Why the self-interaction correction depends on the choice of orbitals

Two electrons of equal spin sit in a trap in a gate oxide. One occupies an s-type orbital, the other a p-type orbital. The same two-electron state can be written with two sp hybrids. The density, the kinetic energy and the Slater determinant stay the same, but the Perdew-Zunger self-interaction correction changes. The text below derives this twice, lists the premises of each route, and then puts numbers on a model trap and on a pair of distant traps.

1. Conventions and result

The orbitals φ1 and φ2 are real, orthonormal, of equal spin, and each holds one electron. Write k = e²/(4πε0) and define the Coulomb form of two charge distributions f and g as

(f|g) = k ∬ f(r) g(r′) / |r − r′| d³r d³r′.

The Hartree energy of a density n is U[n] = ½ (n|n). The orbitals are rotated by a real angle θ:

ψ1 = cos θ φ1 + sin θ φ2
ψ2 = −sin θ φ1 + cos θ φ2.

Their densities are n1 = ψ1² and n2 = ψ2². The corrected energy is

E_SIC = E_LSD − Σ_i ( U[n_i] + E_x[n_i, 0] ),

where LSD stands for the local spin density functional, here with exchange alone. For a fully spin-polarised density,

E_x[n, 0] = −k c ∫ n^(4/3) d³r, with c = (3/4)(6/π)^(1/3).

In the sum of squares ψ1² + ψ2² the cross terms cancel, so n = n1 + n2 does not depend on θ. The same cancellation occurs in |∇ψ1|² + |∇ψ2|², so the kinetic energy is fixed as well. Hence E_LSD is fixed, and any dependence on θ comes from the subtracted sum.

Six integrals describe the pair:

J11 = (φ1²|φ1²), J22 = (φ2²|φ2²), J12 = (φ1²|φ2²),
K = (φ1φ2|φ1φ2), L1 = (φ1²|φ1φ2), L2 = (φ2²|φ1φ2).

Result, part 1. The Hartree part of the sum is

U[n1] + U[n2] = A + B cos 4θ + C sin 4θ,

A = (3/8)(J11 + J22) + J12/4 + K/2
B = (1/8)(J11 + J22 − 2 J12) − K/2
C = (L1 − L2)/2.

Result, part 2. Take two identical traps a distance R apart, with one electron each and parallel spins. Let U1 and Ex1 be the Hartree and exchange energies of one localised electron. The sum Σ_i (U + E_x) is

localised orbitals: 2 (U1 + Ex1)
canonical orbitals: 2 (U1/2 + 2^(−1/3) Ex1 + k/(4R)).

Canonical here means the even and odd combinations of the two trap orbitals, which a mirror-symmetric one-electron Hamiltonian with non-degenerate levels has as its eigenfunctions.

2. First derivation: split the densities

Step 1. Expand the squares and use cos²θ = (1 + cos 2θ)/2, sin²θ = (1 − cos 2θ)/2 and 2 sin θ cos θ = sin 2θ. With

d = φ1² − φ2², t = 2 φ1φ2, m = d cos 2θ + t sin 2θ,

the two densities become

n1 = (n + m)/2, n2 = (n − m)/2.

The orbital densities deviate from the equal share n/2 by +m/2 and −m/2, and their sum is n at every θ.

Step 2. Insert these into the Hartree energies. The terms linear in m cancel:

U[n1] + U[n2] = (1/8)[(n+m|n+m) + (n−m|n−m)] = (1/4)[(n|n) + (m|m)].

Step 3. Expand (m|m) and pass to the angle 4θ:

(m|m) = (d|d) cos² 2θ + (t|t) sin² 2θ + 2 (d|t) sin 2θ cos 2θ
= ½[(d|d) + (t|t)] + ½[(d|d) − (t|t)] cos 4θ + (d|t) sin 4θ.

Comparison with A + B cos 4θ + C sin 4θ gives

A = (n|n)/4 + [(d|d) + (t|t)]/8
B = [(d|d) − (t|t)]/8
C = (d|t)/4.

Step 4. Express the forms through the six integrals:

(n|n) = J11 + J22 + 2 J12
(d|d) = J11 + J22 − 2 J12
(t|t)/4 = K
(d|t) = 2 (L1 − L2).

Substitution yields the A, B and C of part 1.

Step 5. Apply this to the two distant traps. Let φ1 = a and φ2 = b be the localised orbitals, with spherical densities and with a(r) b(r) = 0 everywhere. Then K = L1 = L2 = 0 and J11 = J22 = 2 U1. By Newton's theorem for separate spherical charges, J12 = k/R. So

U[n1] + U[n2] = 3U1/2 + k/(4R) + [U1/2 − k/(4R)] cos 4θ.

At θ = 0 this is 2 U1. At θ = π/4, where the orbitals are (a + b)/√2 and (b − a)/√2, it is U1 + k/(2R).

Step 6. Add exchange. Since ab = 0, the densities are n1 = cos²θ a² + sin²θ b² and n2 = sin²θ a² + cos²θ b². The power 4/3 acts on each trap separately:

E_x[n1, 0] + E_x[n2, 0] = 2 ( |cos θ|^(8/3) + |sin θ|^(8/3) ) Ex1.

At θ = 0 this is 2 Ex1. At θ = π/4 both powers equal 2^(−4/3), and the sum is 2 · 2^(−1/3) Ex1. Adding the Hartree values of step 5 gives part 2.

3. Second derivation: symmetry, then charging work

This route does not expand the energy at a general angle. It finds the allowed form from symmetry and fixes the coefficients at two angles.

Step 1. Each n_i is a quadratic form in cos θ and sin θ, and U is quadratic in n_i. The sum S(θ) = U[n1] + U[n2] is therefore a homogeneous polynomial of degree four in cos θ and sin θ. Such a polynomial contains a constant and the harmonics 2θ and 4θ, and no others.

Step 2. Replace θ by θ + π/2. Then ψ1 becomes ψ2, and ψ2 becomes −ψ1. The two densities trade places, so S is unchanged. But cos 2θ and sin 2θ change sign under this shift, so their coefficients are zero. What remains is

S(θ) = A + B cos 4θ + C sin 4θ.

Step 3. At θ = 0 the orbitals are the original ones:

A + B = ½ (J11 + J22).

Step 4. At θ = π/4 the densities are n/2 + φ1φ2 and n/2 − φ1φ2. The cross terms cancel in the sum, which gives

A − B = (n|n)/4 + K = (1/4)(J11 + J22 + 2 J12) + K.

Half the sum and half the difference of these two equations are the A and B of part 1.

Step 5. The slope at θ = 0 fixes C. There dn1/dθ = 2 φ1φ2 and dn2/dθ = −2 φ1φ2. Since the change of U[n] is (n|δn),

S′(0) = 2 L1 − 2 L2.

The harmonic form has S′(0)/4 = C, so C = (L1 − L2)/2.

Step 6. For the distant traps, compute each energy as charging work. In a canonical orbital each trap holds half an electron. Build up the density λ(a² + b²) from λ = 0 to λ = 1/2. With (a²|a²) = (b²|b²) = 2 U1 and (a²|b²) = k/R, the Hartree energy grows at the rate

dU/dλ = λ (a² + b²|a² + b²) = λ (4 U1 + 2k/R).

Integration up to 1/2 gives U = U1/2 + k/(4R) per canonical orbital.

Step 7. The exchange potential for one spin is v_x = −(4/3) k c n^(1/3). The exchange energy therefore grows at the rate

dE_x/dλ = ∫ v_x (a² + b²) d³r = (4/3) λ^(1/3) · 2 Ex1.

Integration up to 1/2 gives 2 (1/2)^(4/3) Ex1 = 2^(−1/3) Ex1 per canonical orbital. For a localised orbital one trap is charged from 0 to 1, which gives U1 and Ex1. Two orbitals of each kind give part 2.

4. What each route assumes

Both routes assume:
• two real orbitals of equal spin, orthonormal and fully occupied;
• a real rotation between these two, with the shapes of φ1 and φ2 and all other orbitals held fixed;
• for part 2, identical traps with spherical densities and ab = 0;
• for part 2, local exchange without correlation.

The first route also uses the bilinearity and symmetry of the Coulomb form at every angle. Its Hartree steps 1 to 3 hold for any symmetric bilinear interaction, so a screened Coulomb kernel changes the values of the integrals and leaves the formula intact. Its exchange step needs the power law n^(4/3) and separate traps.

The second route uses the degree of the energy in the orbitals and the exchange of the two densities under a quarter turn. It then needs two values and one slope. Its charging steps need the functional derivatives of U and E_x and the fact that both energies vanish at zero charge.

The premise of degree four fails for exchange, because n^(4/3) is no polynomial in cos θ and sin θ. The exchange sum keeps the period π/2, since the two densities still trade places, but the three-term form is not derived for it.

5. When the Hartree sum is invariant

From the first route, S is independent of θ if and only if (d|d) = (t|t) and (d|t) = 0. Otherwise the gap between its largest and smallest value is 2 √(B² + C²).

The pair p_x, p_y with equal radial parts meets the condition. With azimuth φ, d is proportional to cos 2φ and t to sin 2φ, with the same prefactor. A turn of the coordinates by π/4 carries one into the other up to a sign, so (d|d) = (t|t). The mirror y → −y keeps d and reverses t, so (d|t) = 0. An s, p pair has no such symmetry between d and t, and its integrals decide.

There is also a condition on the functional. If E_x were replaced by a functional with E_xc[n_i, 0] = −U[n_i] for each orbital density that occurs, every term of the correction would vanish at every θ, and E_SIC would be invariant.

6. Worked model: s and p against sp hybrids in an oxide trap

Take Gaussian orbitals of an assumed length ℓ = 0.2 nm:

φs = π^(−3/4) ℓ^(−3/2) exp(−r²/(2ℓ²)), φp = √2 (z/ℓ) φs.

The interaction is the bare Coulomb one, and the energy unit of the model is k/ℓ = 7.20 eV.

Integrals. Measure lengths in ℓ. Introduce the relative vector w = r − r′ and the z-component Z of the midpoint, so that z = Z + w_z/2 and z′ = Z − w_z/2. Under the weight φs²(r) φs²(r′), Z and w are independent Gaussian variables. Each component of w has variance 1, and Z has variance 1/4, so ⟨Z²⟩ = 1/4 and ⟨Z⁴⟩ = 3/16. The average of 1/|w| gives

Jss = √(2/π) k/ℓ.

Relative to this average, the factor w_z² inside it contributes 2/3 and the factor w_z⁴ contributes 8/5. The other integrals carry the polynomials 2z′², 2zz′ and 4z²z′²:

Jsp = 2 (1/4 + 1/6) Jss = (5/6) Jss
K = 2 (1/4 − 1/6) Jss = (1/6) Jss
Jpp = (3/4 − 1/3 + 2/5) Jss ≈ 0.817 Jss.

The product φsφp is odd in z, while φs² and φp² are even. Hence L1 = L2 = 0 and C = 0. The remaining coefficients are A ≈ 5.59 eV and B ≈ −0.371 eV. Since B is negative, the Hartree sum is largest at θ = π/4, where the orbitals are the sp hybrids (φs + φp)/√2 and (φp − φs)/√2.

Exchange. The x and y integrals of n^(4/3) are Gaussian. With ζ = z/ℓ, the exchange sum is −c (k/ℓ) X(θ), where

X(θ) = (3/(4π)) ∫ [ |cos θ + √2 ζ sin θ|^(8/3) + |−sin θ + √2 ζ cos θ|^(8/3) ] exp(−4ζ²/3) dζ,

taken over all ζ. Numerical integration gives these sums, in eV:

θ = 0 (s and p): Hartree 5.218, exchange -4.692, total 0.526
θ = π/8: Hartree 5.589, exchange -4.923, total 0.666
θ = π/4 (sp hybrids): Hartree 5.960, exchange -5.153, total 0.807

Exchange offsets part of the Hartree change but does not cancel it. Because the total is subtracted, E_SIC with hybrids lies 0.281 eV below E_SIC with s and p, at the same density and the same E_LSD.

7. Worked model: two distant traps

Now put one electron in the s orbital of each of two such traps, at an assumed distance R = 2 nm. The overlap of the two Gaussians is exp(−R²/(4ℓ²)) = 1.4 × 10⁻¹¹. The model sets it and the product ab to zero. One trap has

U1 = Jss/2 = 2.87 eV
Ex1 = −c (k/ℓ) π^(−2) (3π/4)^(3/2) = −2.46 eV.

The subtracted sum is 0.834 eV for localised orbitals and −0.665 eV for canonical ones. The signs differ: the correction lowers the energy in the first case and raises it in the second.

The Hartree sum is compared with the magnitude of the exchange sum as the orbitals turn from localised (θ = 0) through canonical (θ = π/4) to localised again (θ = π/2), with ℓ = 0.2 nm and R = 2 nm held fixed. Towards the canonical orbitals the Hartree sum falls further than the exchange magnitude. The curves therefore cross on either side of θ = π/4, and at each crossing the correction changes sign.

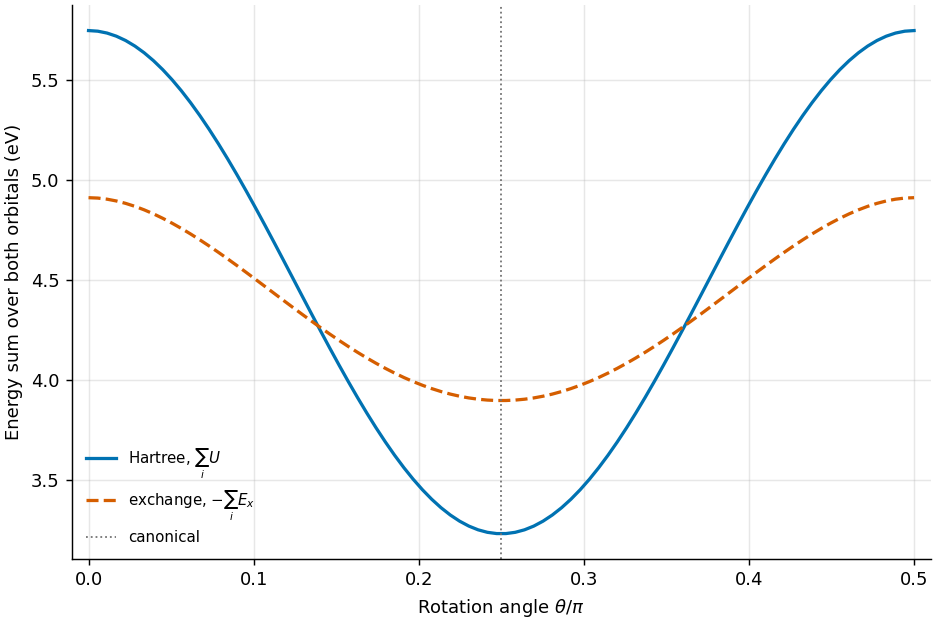

Distance does not remove the gap. As R → ∞, the localised sum minus the canonical sum tends to

U1 + 2 (1 − 2^(−1/3)) Ex1 = 1.86 eV.

The localised sum is twice the correction of a single trap, as it should be for two independent subsystems. The canonical sum misses that value by the gap. A corrected energy is therefore defined once the orbitals are specified along with the density, for instance by minimising E_SIC over θ as well.